## Mean depth of cut of a diamond wire grit

A silicon brick is fed at the speed $v$ against a wire that runs at the speed $V$ and opens a slot of width $k$. The wire touches the brick over an active width $w$, measured along its circumference, and carries $C$ active grits per unit area there. If the grits have the half-angle $\psi$ and all cut equally deep, the depth of cut is

$$h=\sqrt{\frac{v\,k}{C\,w\,V\tan\psi}} .\tag{1}$$

If their depths differ, the same expression is the root mean square depth. Both statements follow from the balance of removed silicon in one cross-section of the brick.

### Premises and conventions

Let $x$ run along the wire, $z$ along the direction in which the slot deepens, and $y$ across the slot. All positions are measured in the frame of the brick.

1. **Steady slot.** The wire in the brick is straight, and its deflection does not change with time. The slot front therefore advances through the silicon at the feed speed $v$ without changing shape. The slot width $k$ is constant.
2. **Active grits.** A grit is called active if it removes silicon at every cross-section it passes while it lies in the contact strip. The mean number of active grits per unit area of this strip is $C$. They are fixed to the wire and travel at $V$ along $x$.
3. **Removal.** Silicon leaves the slot through the action of these grits alone. The section assigned to a grit is the net section removed, so silicon that is pushed aside and stays on the brick is not counted.
4. **Grit shape.** Seen along the wire, each grit is a wedge with its tip towards the silicon and the angle $\psi$ between its axis and either flank, where $0<\psi<\pi/2$. A cone of half-angle $\psi$ whose axis is normal to the surface has this outline.
5. **Averages.** Balances are taken over a time in which many grits pass, so that the number of passes may be replaced by its mean.

The *depth of cut* needs a definition that also holds on a surface already grooved by earlier grits. Let a grit remove the area $a$ from a cross-section $x=\text{const}$. Its depth of cut $h$ is the depth to which the same wedge must enter a flat surface to remove the same area $a$. It is thus a flat-equivalent depth.

### Step 1: area and depth of one cut

At the height $s$ above its tip, a wedge of half-angle $\psi$ has the width $2s\tan\psi$. When it enters a flat surface to the depth $h$, it removes the area

$$a=\int_0^h 2s\tan\psi\,ds=h^2\tan\psi .\tag{2}$$

The groove is $2h\tan\psi$ wide at the surface, and half the product of this width and the depth gives the same area. Since $\tan\psi>0$, equation (2) assigns one non-negative depth to each area:

$$h=\sqrt{\frac{a}{\tan\psi}} .\tag{3}$$

### Step 2: growth of the slot in one cross-section

Choose a plane $x=\text{const}$ fixed in the brick. In this plane the slot front is a curve

$$z(y,t)=vt+f(y),\qquad -\frac{k}{2}\le y\le\frac{k}{2},$$

where $f$ describes the shape of the front. By premise 1, $f$ does not depend on time. The area of the slot in this plane, counted from a fixed level $z=0$ above the front, is

$$A(t)=\int_{-k/2}^{k/2}\bigl[vt+f(y)\bigr]dy .$$

The integral of $f$ is constant, so the area grows at the rate

$$\frac{dA}{dt}=v\,k .\tag{4}$$

The shape of the front has dropped out. A flat front and a round front of the same width require the same removal rate at the same feed.

### Step 3: number of grits that pass

During a time $\tau$, the wire moves by $V\tau$. A piece of contact strip with the area $wV\tau$ therefore crosses the chosen plane. By premise 2, it carries on average

$$n=C\,w\,V\,\tau \tag{5}$$

active grits. Each of them passes the plane once and removes an area $a_i$ from it.

The feed motion needs no separate term. It lies within the plane and carries no grit through it. Any displacement of the outline in the $z$ direction during a pass is already contained in the area $a_i$ that the pass removes.

### Step 4: balance

By premise 3, the areas removed by the individual grits add up to the growth of the slot. With equations (4) and (5),

$$v\,k\,\tau=\sum_{i=1}^{n}a_i=C\,w\,V\,\tau\,\langle a\rangle ,$$

where $\langle a\rangle$ is the mean over the active grits. Division by $CwV\tau$ gives

$$\langle a\rangle=\frac{v\,k}{C\,w\,V} .\tag{6}$$

This mean area does not involve the shape of the grits. The shape enters through equation (2), which turns (6) into

$$\langle h^2\rangle\tan\psi=\frac{v\,k}{C\,w\,V} .\tag{7}$$

If all grits cut equally deep, then $\langle h^2\rangle=h^2$. Taking the positive root yields equation (1).

The dimensions agree. The ratio $v/V$ is a pure number, as are $k/w$ and $\tan\psi$, while $1/C$ is an area. The root is therefore a length.

### Step 5: the cut length

The balance in a single plane contains no cut length. The balance over the whole brick shows how this length cancels. Let the wire be engaged over the length $L$. The slot then gains volume at the rate $vkL$. The contact strip has the area $wL$ and holds $CwL$ active grits. Each sweeps out volume at the mean rate $\langle a\rangle V$, so

$$v\,k\,L=(C\,w\,L)\,\langle a\rangle\,V .$$

Dividing by $L$ restores equation (6). A longer cut demands more removal, but it engages more grits in the same proportion.

The independence holds at fixed $v$, $V$, $k$, $w$, $C$ and $\psi$. If the volume rate $Q=vkL$ is held fixed instead, substitution of $v=Q/(kL)$ into (1) gives

$$h=\sqrt{\frac{Q}{C\,w\,L\,V\tan\psi}},$$

and the depth falls as $L^{-1/2}$. The volume that one grit removes during a complete traverse does depend on $L$ at fixed feed. Its mean is

$$\langle a\rangle L=\frac{v\,k\,L}{C\,w\,V},\tag{8}$$

which is proportional to the cut length.

### Step 6: why the depth is a flat-equivalent depth

Consider equally deep cuts and the time $h/v$ in which the slot front advances by one depth of cut. By equation (5), $CwVh/v$ grits pass a given plane in this time. Their flat-equivalent grooves have the combined width

$$\frac{C\,w\,V\,h}{v}\;2h\tan\psi=2k ,$$

where equation (1) has been used. The combined width is twice the slot width. On a flat front, where $w=k$, the grooves therefore cannot all lie side by side: they overlap before the front has advanced by $h$. A grit then meets the traces of earlier grits, and the area it removes need not be a triangle. Equation (3) still assigns it a depth, because that definition uses the area and not its outline.

### Step 7: unequal depths

Let the depths vary from grit to grit, and define

$$h_{\mathrm{rms}}=\sqrt{\langle h^2\rangle}=\sqrt{\frac{v\,k}{C\,w\,V\tan\psi}} .\tag{9}$$

The variance of the depth is $\sigma^2=\langle h^2\rangle-\langle h\rangle^2$, which cannot be negative. Hence

$$\langle h\rangle=\sqrt{h_{\mathrm{rms}}^2-\sigma^2}\le h_{\mathrm{rms}} .\tag{10}$$

Equality requires $\sigma=0$. The volume balance alone fixes the root mean square depth; the arithmetic mean also requires the spread.

As an example, let the probability density of the depths be $p(h)=e^{-h/m}/m$ for $h\ge0$. Its first two moments are

$$\langle h\rangle=\int_0^\infty h\,p(h)\,dh=m,\qquad \langle h^2\rangle=\int_0^\infty h^2p(h)\,dh=2m^2 .$$

With this distribution, the arithmetic mean is $h_{\mathrm{rms}}/\sqrt2$.

### Step 8: a round slot front

A round front produces a spread of depths even when all grits have the same shape. Let the front be a semicircle of radius $k/2$, with active grits over its whole arc. The active width is then

$$w=\frac{\pi k}{2}.\tag{11}$$

The area density $C$ is counted on the cylinder of this radius and is taken as uniform. Grits at the same angular position are taken to cut equally deep. Each groove is taken to be narrow compared with the radius, so that its area can be assigned to the arc element at which its grit sits.

Let $\theta$ be the angle between the local outward normal of the wire and the feed direction, with $-\pi/2\le\theta\le\pi/2$. The front moves by $v\,dt$ along $z$, and the component of this displacement along the normal is $v\cos\theta\,dt$. An arc element of length $(k/2)\,d\theta$ must therefore lose area at the rate $v\cos\theta\,(k/2)\,d\theta$. Grits pass this element at the rate $CV(k/2)\,d\theta$, and each removes $h(\theta)^2\tan\psi$. The local balance is

$$C\,V\,h(\theta)^2\tan\psi=v\cos\theta ,$$

and its solution is

$$h(\theta)=h_0\sqrt{\cos\theta},\qquad h_0=\sqrt{\frac{v}{C\,V\tan\psi}} .\tag{12}$$

The depth is largest at the crown of the wire, $\theta=0$, and vanishes at the two flanks.

The mean square over the arc must reproduce the global balance. Since the grits are uniformly distributed in $\theta$,

$$\langle h^2\rangle=\frac{h_0^2}{\pi}\int_{-\pi/2}^{\pi/2}\cos\theta\,d\theta=\frac{2h_0^2}{\pi} .\tag{13}$$

Inserting (11) into (9) gives $h_{\mathrm{rms}}^2=2v/(\pi CV\tan\psi)$, which is the same value. The slot width has cancelled: for this front, a wider slot has a proportionally wider active strip.

The arithmetic mean over the arc is

$$\langle h\rangle=\frac{h_0}{\pi}\int_{-\pi/2}^{\pi/2}\sqrt{\cos\theta}\,d\theta .$$

The integrand is even, so the integral is twice that from $0$ to $\pi/2$. With $q=\sin^2\theta$ and $d\theta=dq/\bigl(2\sqrt{q(1-q)}\bigr)$, it becomes a beta function:

$$\int_{-\pi/2}^{\pi/2}\sqrt{\cos\theta}\,d\theta=\int_0^1 q^{-1/2}(1-q)^{-1/4}dq=\frac{\sqrt\pi\;\Gamma(3/4)}{\Gamma(5/4)} .$$

Therefore

$$\langle h\rangle=\frac{\Gamma(3/4)}{\sqrt\pi\;\Gamma(5/4)}\,h_0,\qquad \frac{\langle h\rangle}{h_{\mathrm{rms}}}=\frac{\Gamma(3/4)}{\sqrt2\;\Gamma(5/4)} .\tag{14}$$

The second ratio equals 0.9560. It contains neither the feed nor the properties of the wire.

### Step 9: consequences for the choice of feed

Taking the logarithm of (9) and differentiating gives

$$\frac{dh_{\mathrm{rms}}}{h_{\mathrm{rms}}}=\frac12\left(\frac{dv}{v}+\frac{dk}{k}-\frac{dC}{C}-\frac{dw}{w}-\frac{dV}{V}-\frac{d(\tan\psi)}{\tan\psi}\right).$$

At fixed geometry and grit density, the depth depends on feed and wire speed through the ratio $v/V$. Raising both by the same factor leaves it unchanged. Raising the feed fourfold at constant wire speed doubles it.

If the root mean square depth is to stay at or below a chosen value $h_*$, equation (9) sets the feed limit

$$v\le\frac{C\,w\,V\tan\psi}{k}\,h_*^2 .\tag{15}$$

For the round front, a limit on the largest depth is stricter. Equation (12) then requires

$$v\le C\,V\tan\psi\;h_*^2 ,$$

which is smaller than the bound in (15) by the factor $k/w=2/\pi$.

### Numerical illustration

A monocrystalline silicon brick is fed by 1.5 mm per minute, so $v=$ 25 µm/s. The wire runs at $V=$ 25 m/s. The model wire has an assumed slot width $k=$ 70 µm, an assumed active grit density $C=$ 100 mm$^{-2}$ and an assumed grit half-angle $\psi=$ 60°. The slot front is assumed to be the semicircle of Step 8, and the assumed cut length is $L=$ 160 mm.

Equation (11) gives the active width $w=$ 110 µm. The speed ratio is $v/V=$ 1.00 × 10⁻⁶. From equation (6), the mean area removed by one grit in a cross-section is

$$\langle a\rangle=\frac{v\,k}{C\,w\,V}=6370\ \text{nm}^2 .$$

Division by $\tan\psi=$ 1.73 and extraction of the root give the depths below.

| Quantity | Equation | Depth (nm) |
|---|---|---|
| Root mean square depth $h_{\mathrm{rms}}$ | (9) | 60.6 |
| Depth at the crown $h_0$ | (12) | 76.0 |
| Arithmetic mean over the arc $\langle h\rangle$ | (14) | 58.0 |

The groove at the crown has the flat-equivalent width $2h_0\tan\psi=$ 263 nm. This is less than one hundredth of the slot width, in accordance with the narrow-groove premise of Step 8.

How much slower must the feed be if the crown depth, and not only the root mean square depth, is to stay within a chosen limit $h_*$? Both depths are plotted against the feed speed for the round front, with $V=$ 25 m/s, $C=$ 100 mm$^{-2}$ and $\psi=$ 60° held fixed, and $h_*$ is set to 60.6 nm. The root mean square depth reaches this limit at 25 µm/s, but the crown depth already reaches it at 15.9 µm/s.

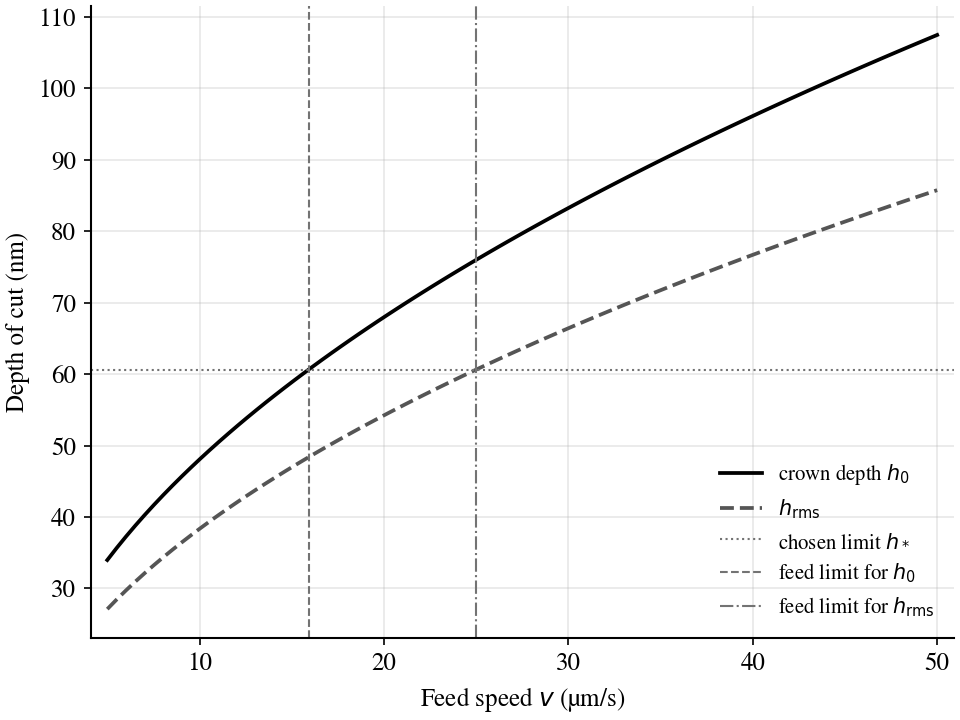

On average, $CwL=$ 1760 active grits are in the cut at one time. By equation (8), each removes a mean volume of 1020 µm³ per traverse. Doubling $L$ would double both values and leave the three depths in the table unchanged. For this model wire, the volume balance thus gives a root mean square depth of cut of 60.6 nm and an arithmetic mean depth of 58.0 nm.